Luzzati factor and Rice likelihood for the refinement of atomic coordinates

1. Conventions and premises

A reflection is labelled by its reciprocal-lattice vector h, with length |h| = 1/d, where d is the interplanar spacing. No factor 2π is contained in h. Angle brackets denote an average over coordinate errors, unless another average is named. Atom j has the real electron scattering amplitude f_j at this value of d, with its displacement factor included. The structure factor calculated from the model positions r_j is

G = Σ_j f_j exp(iθ_j) = Fc exp(iα), θ_j = 2π h·r_j, (1)

with Fc = |G|. Electron scattering amplitudes are lengths, so G and Fc are lengths too.

The derivation rests on the following premises.

(a) Diffraction is kinematic: the intensity is proportional to |F|², where F is the structure factor of the true structure. The observed amplitude has been put on the scale of the model and carries no measurement error, so that Fo = |F|.

(b) The model contains every atom with its correct f_j. Its errors are errors of position: atom j is truly at r_j + u_j.

(c) Each u_j is an isotropic Gaussian vector of mean zero, with standard deviation σ along every Cartesian axis. The errors do not depend on the model positions. They are mutually independent in space group P1, which is treated first. Space group P-1 is treated in section 6.

(d) The cell contains many atoms and none dominates. With S = Σ_j f_j², this means that the largest f_j²/S tends to zero, while D, defined below, stays fixed between 0 and 1. The phases θ_j of the model atoms are distributed as independent uniform angles.

By (a) and (b),

F = Σ_j f_j exp(iθ_j + it_j), t_j = 2π h·u_j. (2)

2. The Luzzati factor

The product h·u_j is |h| times the component of u_j along h. That component is Gaussian with variance σ², so t_j is Gaussian with mean zero and variance

q = 4π²σ²/d². (3)

Let p(t) be its density and define J(k) = ⟨cos kt⟩. The mean of sin kt vanishes because p is even, hence ⟨exp(ikt)⟩ = J(k). The Gaussian density obeys t p(t) = −q p′(t). Differentiation with respect to k, followed by an integration by parts whose boundary terms vanish, gives

dJ/dk = −∫ t sin(kt) p(t) dt = q ∫ sin(kt) p′(t) dt = −qk J. (4)

Since J(0) = 1, the solution is J(k) = exp(−qk²/2). The case k = 1 defines the Luzzati factor,

D = ⟨exp(it)⟩ = exp(−q/2) = exp(−2π²σ²/d²), (5)

and the case k = 2 gives ⟨exp(2it)⟩ = exp(−2q) = D⁴, which is needed below.

Averaging (2) over the errors at fixed model positions yields

⟨F⟩ = D Σ_j f_j exp(iθ_j) = D G. (6)

This is a statement about the complex structure factor, with its phase. It does not say that the mean of the amplitude Fo is D Fc, as section 4 shows.

D can also be written with the mean length of the displacement. The length u = |u_j| has the density 4πu²(2πσ²)^(−3/2) exp[−u²/(2σ²)] for u ≥ 0. With ∫₀^∞ u³ exp[−u²/(2σ²)] du = 2σ⁴,

⟨|u|⟩ = 8πσ⁴/[(2π)^(3/2) σ³] = σ √(8/π). (7)

Thus σ² = π⟨|u|⟩²/8, and substitution in (5) gives

D = exp[−π³⟨|u|⟩²/(4d²)]. (8)

The quantity in (8) is the square of the mean length. The mean square length is ⟨|u|²⟩ = 3σ², which turns (5) into D = exp[−2π²⟨|u|²⟩/(3d²)].

3. Distribution of the complex structure factor

Write the deviation from the mean as

E = F − D G = Σ_j f_j exp(iθ_j) [exp(it_j) − D]. (9)

Each bracket has mean zero. Its mean square modulus is

⟨|exp(it) − D|²⟩ = 1 − 2D⟨cos t⟩ + D² = 1 − D². (10)

Because the errors of different atoms are independent, the cross terms in ⟨|E|²⟩ vanish, and

v = ⟨|E|²⟩ = (1 − D²) S. (11)

The shape of the distribution in the complex plane also depends on ⟨E²⟩. The mean of the squared bracket is D⁴ − 2D² + D² = −D²(1 − D²), so that

⟨E²⟩ = −D²(1 − D²) Σ_j f_j² exp(2iθ_j). (12)

Let ρ = |⟨E²⟩|/v. When ρ² is averaged over the independent uniform phases of premise (d), the terms that couple different atoms vanish. The result is

mean of ρ² = D⁴ Σ_j f_j⁴ / S². (13)

Since Σ_j f_j⁴ is at most the largest f_j² times S, the right-hand side is at most D⁴ times the largest f_j²/S. By premise (d) it tends to zero. In this limit ⟨E²⟩ is set to zero relative to v.

Let E = A + iB with A and B real. Then

⟨A²⟩ + ⟨B²⟩ = v, ⟨A²⟩ − ⟨B²⟩ + 2i⟨AB⟩ = 0. (14)

Hence ⟨A²⟩ = ⟨B²⟩ = v/2 and ⟨AB⟩ = 0.

The terms in (9) are independent and have mean zero, and the modulus of term j is bounded by 2|f_j|. Under premise (d) this bound becomes small compared with √v for every atom. Lindeberg's condition is therefore met for each real linear combination of A and B, and the central limit theorem gives a joint Gaussian distribution. With the variances from (14), its density per unit area of the complex plane is

p(F) = [1/(πv)] exp(−|F − D G|²/v). (15)

The model positions enter through G alone.

4. Integrating out the phase: the Rice distribution

Diffraction supplies Fo and leaves the phase φ of F = Fo exp(iφ) unknown. The area element in polar coordinates is Fo dFo dφ, and

|F − D G|² = Fo² + D²Fc² − 2D Fo Fc cos(φ − α). (16)

The density of Fo follows by integrating (15) over all phases:

P(Fo) = [Fo/(πv)] exp[−(Fo² + D²Fc²)/v] ∫₀^2π exp[X cos(φ − α)] dφ, (17)

X = 2D Fo Fc/v. (18)

The integrand has period 2π, so the shift α has no effect on the integral. The modified Bessel function of order zero is

I0(X) = (1/2π) ∫₀^2π exp(X cos ψ) dψ. (19)

The integral in (17) therefore equals 2π I0(X), and

P(Fo) = (2Fo/v) exp[−(Fo² + D²Fc²)/v] I0(2D Fo Fc/v). (20)

This is the Rice distribution for acentric reflections. Two of its averages make its content explicit.

First, |F|² = |D G + E|² and ⟨E⟩ = 0, so

⟨Fo²⟩ = D²Fc² + v. (21)

If Fc² is in turn averaged over the independent uniform model phases, its mean is S, and (21) becomes D²S + (1 − D²)S = S. The true structure and the model thus have the same mean intensity.

Second, at Fc = 0 the mean amplitude is

⟨Fo⟩ = (2/v) ∫₀^∞ Fo² exp(−Fo²/v) dFo = √(πv)/2. (22)

This is positive although D Fc is zero. The linear relation (6) therefore belongs to the complex quantity and must not be transferred to the amplitude.

5. Gradient of the logarithm of the likelihood

As a function of the model at fixed observed Fo, (20) is the likelihood of that model. Its logarithm is

L = ln(2Fo/v) − (Fo² + D²Fc²)/v + ln I0(X). (23)

During a coordinate step D, v and all f_j are held fixed. Differentiating (19) under the integral gives

dI0/dX = (1/2π) ∫₀^2π cos ψ exp(X cos ψ) dψ = I1(X), (24)

which is the modified Bessel function of order one. With ∂X/∂Fc = 2D Fo/v, the derivative of (23) is

∂L/∂Fc = −2D²Fc/v + (2D Fo/v) I1(X)/I0(X),

∂L/∂Fc = (2D/v) (m Fo − D Fc), m = I1(X)/I0(X). (25)

The factor m has a direct meaning. At given Fo, equations (15) and (16) make the density of φ proportional to exp[X cos(φ − α)]. Normalising with (19) and averaging the cosine with (24) gives

m = mean of cos(φ − α) at given Fo. (26)

The corresponding mean of the sine vanishes by symmetry. The mean of F at given Fo is therefore m Fo exp(iα). Equation (25) compares this phase-averaged observation with the expected value D G.

To obtain the gradient for a coordinate, write Fc = Re[exp(−iα) G]. Since G exp(−iα) is real, a small change of phase does not contribute to Fc in first order, and

∂Fc/∂r_j = Re[2πi h f_j exp(iθ_j − iα)] = −2π h f_j sin(θ_j − α). (27)

If the likelihoods of different reflections are multiplied as independent factors, their logarithms add. With the sum running over the independent reflections, one from each Friedel pair,

∂L_total/∂r_j = −Σ_h (2D/v)(m Fo − D Fc) 2π h f_j sin(θ_j − α). (28)

The right-hand side is the gradient, taken at r = r_j, of the Fourier synthesis

M_j(r) = Σ_h (2D/v) f_j (m Fo − D Fc) cos(2π h·r − α), (29)

where the coefficients are held fixed while r varies. A small step along the gradient of L_total moves atom j up the slope of this weighted difference synthesis.

6. Centric reflections

In space group P-1 the origin is placed on an inversion centre, and no atom is assumed to lie on such a centre. Atoms then occur in pairs at r_j and −r_j, with errors u_j and −u_j. The errors of different pairs are independent. Let Σ′ denote a sum over one atom from each pair. Then

F = 2 Σ′ f_j cos(θ_j + t_j), G = 2 Σ′ f_j cos θ_j. (30)

Both are real. Since ⟨cos(θ + t)⟩ = D cos θ, the mean is again ⟨F⟩ = D G.

For one pair the variance follows from the double-angle formula and ⟨cos(2θ + 2t)⟩ = D⁴ cos 2θ:

4f²[½ + ½D⁴ cos 2θ − D² cos²θ] = 2f²(1 − D²)(1 − D² cos 2θ). (31)

The average over uniform θ is 2f²(1 − D²). Summing over pairs and counting both atoms of each pair in S gives the same expression as before,

v = (1 − D²) S. (32)

The relative departure from this value at particular model positions is −2D² Σ′ f_j² cos 2θ_j / S. Its mean square over independent uniform θ_j is 2D⁴ Σ′ f_j⁴/S², which equals D⁴ Σ_j f_j⁴/S² when the last sum runs over all atoms. It tends to zero by premise (d). The central limit theorem then gives a Gaussian on the real line,

p(F) = (2πv)^(−1/2) exp[−(F − D G)²/(2v)]. (33)

The unknown phase is now an unknown sign. Adding the densities at F = Fo and F = −Fo gives, for either sign of G,

P(Fo) = √[2/(πv)] exp[−(Fo² + D²Fc²)/(2v)] cosh(D Fo Fc/v). (34)

Differentiating its logarithm at fixed D and v yields

∂L/∂Fc = (D/v)(m Fo − D Fc), m = tanh(D Fo Fc/v). (35)

The bracket has the form found for acentric reflections. The prefactor is half as large, because the whole variance v lies on one real axis.

7. Sign of the gradient

The gradient can have the opposite sign to Fo − Fc. A criterion follows from the power series

I0(X) = Σ_k (X²/4)^k/(k!)², I1(X) = (X/2) Σ_k (X²/4)^k/[k!(k + 1)!], (36)

with k running from 0 to infinity. For X > 0 no term of the second sum exceeds the matching term of the first, and all terms with k ≥ 1 are smaller. Hence I1(X)/I0(X) < X/2. Insertion of (18) gives, for positive Fo and Fc,

m Fo − D Fc < D Fc (Fo²/v − 1). (37)

If Fo² ≤ v, the right-hand side is zero or negative. The likelihood of that reflection then falls with increasing Fc at every Fc > 0, even where Fc is smaller than Fo. The centric case obeys the same inequality, because tanh x < x for x > 0.

If Fo² > v, the leading term m ≈ D Fo Fc/v at small Fc makes the gradient positive there. At Fc ≥ Fo/D it is negative, because m < 1. A maximum of the likelihood therefore lies between Fc = 0 and Fc = Fo/D.

8. Numerical illustration: a model silicate and 3D electron diffraction

Consider a kinematic refinement of a model crystalline silicate gate dielectric against 3D electron diffraction data. The model cell has space group P1 and contains 8 metal, 8 silicon and 32 oxygen atoms. At d = 1.0 Å, the assumed scattering amplitudes are 1.2 Å for the metal, 0.7 Å for silicon and 0.5 Å for oxygen. The assumed coordinate error is σ = 0.1 Å along each axis. All results below belong to this model.

Equation (7) gives a mean displacement ⟨|u|⟩ = 0.160 Å, and (5) gives D = 0.821. The sum of squared amplitudes is S = 23.4 Å², so (11) gives v = 7.65 Å². From (13), the root mean square of ρ, the quantity set to zero in the derivation, is 0.130 for this cell.

Two acentric reflections with this d and made-up amplitudes are compared.

Weak reflection:
Fo = 2.0 Å, Fc = 1.5 Å
X = 0.644, m = 0.306
m Fo − D Fc = −0.618 Å
∂L/∂Fc = −0.133 Å⁻¹

Strong reflection:
Fo = 8.0 Å, Fc = 7.0 Å
X = 12.0, m = 0.957
m Fo − D Fc = 1.91 Å
∂L/∂Fc = 0.411 Å⁻¹

In both cases Fo exceeds Fc. A least-squares target (Fo − Fc)² would therefore call for a larger Fc in both. The likelihood agrees for the strong reflection and disagrees for the weak one, where its gradient is negative. The criterion of section 7 accounts for the negative gradient of the weak reflection, whose Fo² of 4 Å² is below v. For the strong reflection Fo² is 64 Å², above v, so that (37) does not exclude a positive gradient.

For the strong reflection the likelihood reaches its maximum at Fc = 9.44 Å. This lies above Fo and below the bound Fo/D = 9.75 Å. For this reflection, the likelihood thus calls for a calculated amplitude larger than the observed one.

The plot below shows the gradient (25) against Fc for the two observed amplitudes, Fo = 2.0 Å and Fo = 8.0 Å, with D = 0.821 and v = 7.65 Å² held fixed. For the weak reflection the gradient is negative at every Fc > 0. For the strong one it is still positive at Fc = Fo and changes sign only at the likelihood maximum, Fc = 9.44 Å.

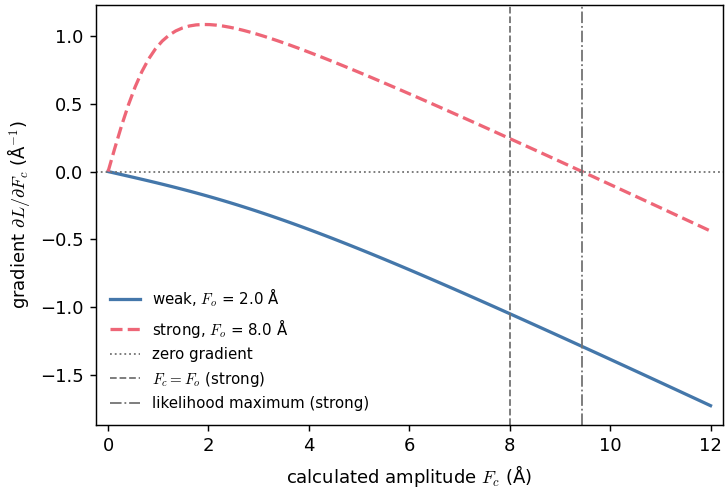

